# Reality of levels under PT symmetry: lattice parameters from a band gap

## Problem

In recoil units, an optical lattice with gain and loss has the Hamiltonian

$$H=-\frac{d^2}{dx^2}+A\left(\cos^2x+iV_0\sin2x\right),\qquad A>0,\quad V_0\ge0,$$

with Bloch condition $\psi(x+\pi)=e^{i\pi k}\psi(x)$, $k$ real. The two lowest levels at $k=1$, made up for this exercise, are $E_-=1.434$ and $E_+=1.759$, with independent standard errors $\sigma=0.003$. Find $A$, $V_0$ and their errors.

## Statements

1. At each $k$ the spectrum is closed under complex conjugation. An algebraically simple real level stays real, as $A$ and $V_0$ vary, until it meets another.

2. Put $q^2=A^2(1-4V_0^2)/16$. For small $|q|$,
$$E_\pm=1+\frac A2\pm q-\frac{q^2}{8}\mp\frac{q^3}{64}+O(q^4).$$
All levels are real for $V_0\le1/2$. The pair $E_\pm$ meets at the threshold $V_0=1/2$ and is complex just above it.

3. Below threshold, with $M=(E_++E_-)/2$ and $\Delta=E_+-E_-$, the levels through order $q^2$ give
$$A=2(M-1)+\frac{\Delta^2}{16},\qquad V_0=\sqrt{\frac14-\frac{\Delta^2}{A^2}}.$$

4. To first order in $\sigma$, for $V_0>0$,
$$\sigma_A=\sigma\sqrt{2+\frac{\Delta^2}{32}},\qquad \sigma_V=\frac{\sqrt2\,\sigma\Delta}{A^2V_0}\sqrt{\frac{\Delta^2}{A^2}+\left(1-\frac{\Delta^2}{8A}\right)^2}.$$

## Proofs

**1.** The antilinear map $PT:\psi(x)\mapsto\psi^*(-x)$ preserves the Bloch condition and commutes with $H$, so $E^*$ is a level whenever $E$ is. The potential is bounded, so the levels are discrete and continuous in the parameters. A small disc centred on a simple real level therefore contains a single eigenvalue for nearby parameters, and this must equal its conjugate.

**2.** The potential equals $A/2+ae^{2ix}+be^{-2ix}$, with $a=A(1+2V_0)/4$, $b=A(1-2V_0)/4$ and $ab=q^2$. For $q\ne0$ substitute $x=y+is$ with $e^{2s}=a/q$. Solutions are entire functions, so this shift preserves the Bloch condition, and $H$ becomes

$$-\frac{d^2}{dy^2}+\frac A2+2q\cos2y.$$

For $V_0<1/2$, $q$ is real and this operator is self-adjoint; continuity extends reality to $V_0=1/2$.

At $k=1$ it separates in the bases $\cos y,\cos3y,\dots$ (upper sign) and $\sin y,\sin3y,\dots$ (lower sign). After subtracting $A/2$, each block is tridiagonal, with diagonal $1\pm q,9,25,\dots$ and off-diagonal elements $q$. Eliminating the higher components gives, for $\lambda=E-A/2$,

$$\lambda=1\pm q+\frac{q^2}{\lambda-9}+O(q^4).$$

Inserting $\lambda=1\pm q$ on the right yields the series. Just above threshold $q$ is small and imaginary, so $\operatorname{Im}E_\pm=\pm|q|+O(|q|^3)$.

**3.** Through second order, $\Delta=2q$ and $M=1+A/2-q^2/8$. These fix $q$ and $A$, and the definition of $q$ gives $V_0$.

**4.** Equal, independent errors make $M$ and $\Delta$ uncorrelated, with variances $\sigma^2/2$ and $2\sigma^2$. Differentiating statement 3,

$$dA=2\,dM+\frac\Delta8\,d\Delta,$$

$$V_0\,dV_0=\frac{2\Delta^2}{A^3}\,dM-\frac{\Delta}{A^2}\left(1-\frac{\Delta^2}{8A}\right)d\Delta.$$

Adding the contributions in quadrature gives the stated errors.

## Solution

The data give $M=1.5965$ and $\Delta=0.325$, hence

$$A=1.200\pm0.004,\qquad V_0=0.4202\pm0.0023.$$

Diagonalising with eight plane waves at these parameters returns $E_-=1.43407$ and $E_+=1.75893$. Both lie within $\sigma/10$ of the data, so the truncation at second order costs less than the data errors.

The lattice lies $0.080$ below threshold in $V_0$, or 34 standard errors. At fixed $A$ the gap closes as a square root, $\Delta=A\sqrt{1/4-V_0^2}$. Consequently, near threshold and while $\sigma\ll\Delta$, the error $\sigma_V\simeq2\sqrt2\,\sigma\Delta/A^2$ shrinks in proportion to the gap.

Why does the gap fix $V_0$ more sharply near threshold? The plot shows $E_\pm$ through order $q^2$ against $V_0$ at fixed $A=1.200$, with the two given levels placed at the inferred $V_0=0.4202$. The branches steepen until they meet at $E=1+A/2$ on the right edge, the threshold $V_0=1/2$, so the same error in the levels corresponds to a smaller range of $V_0$ as the gap narrows.

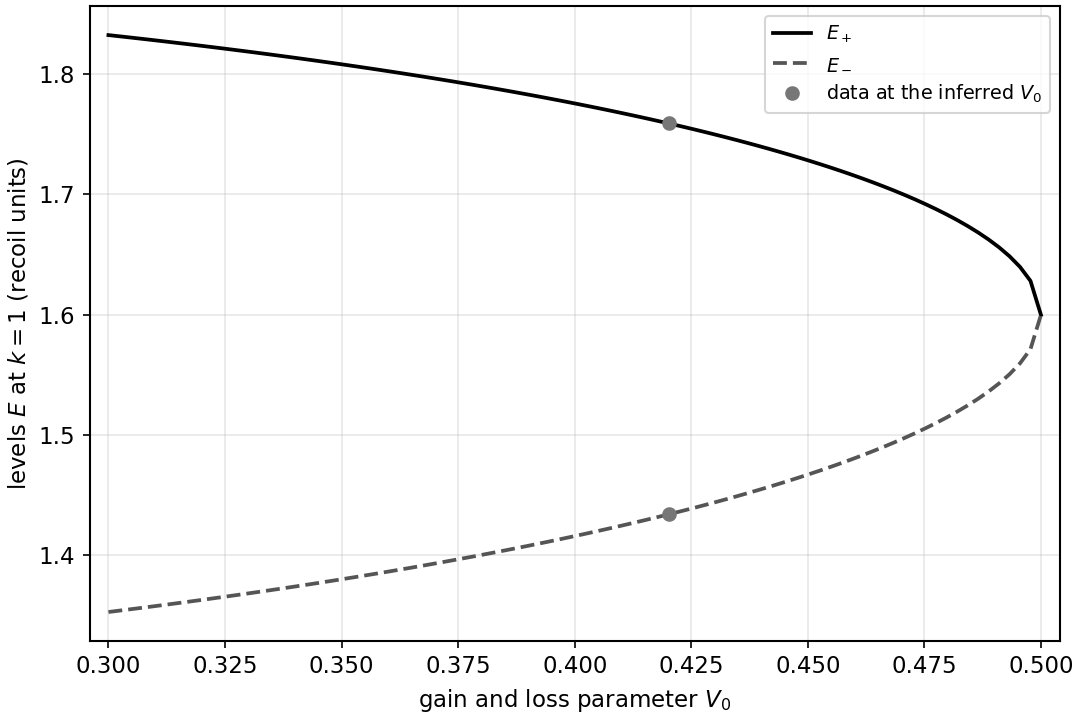

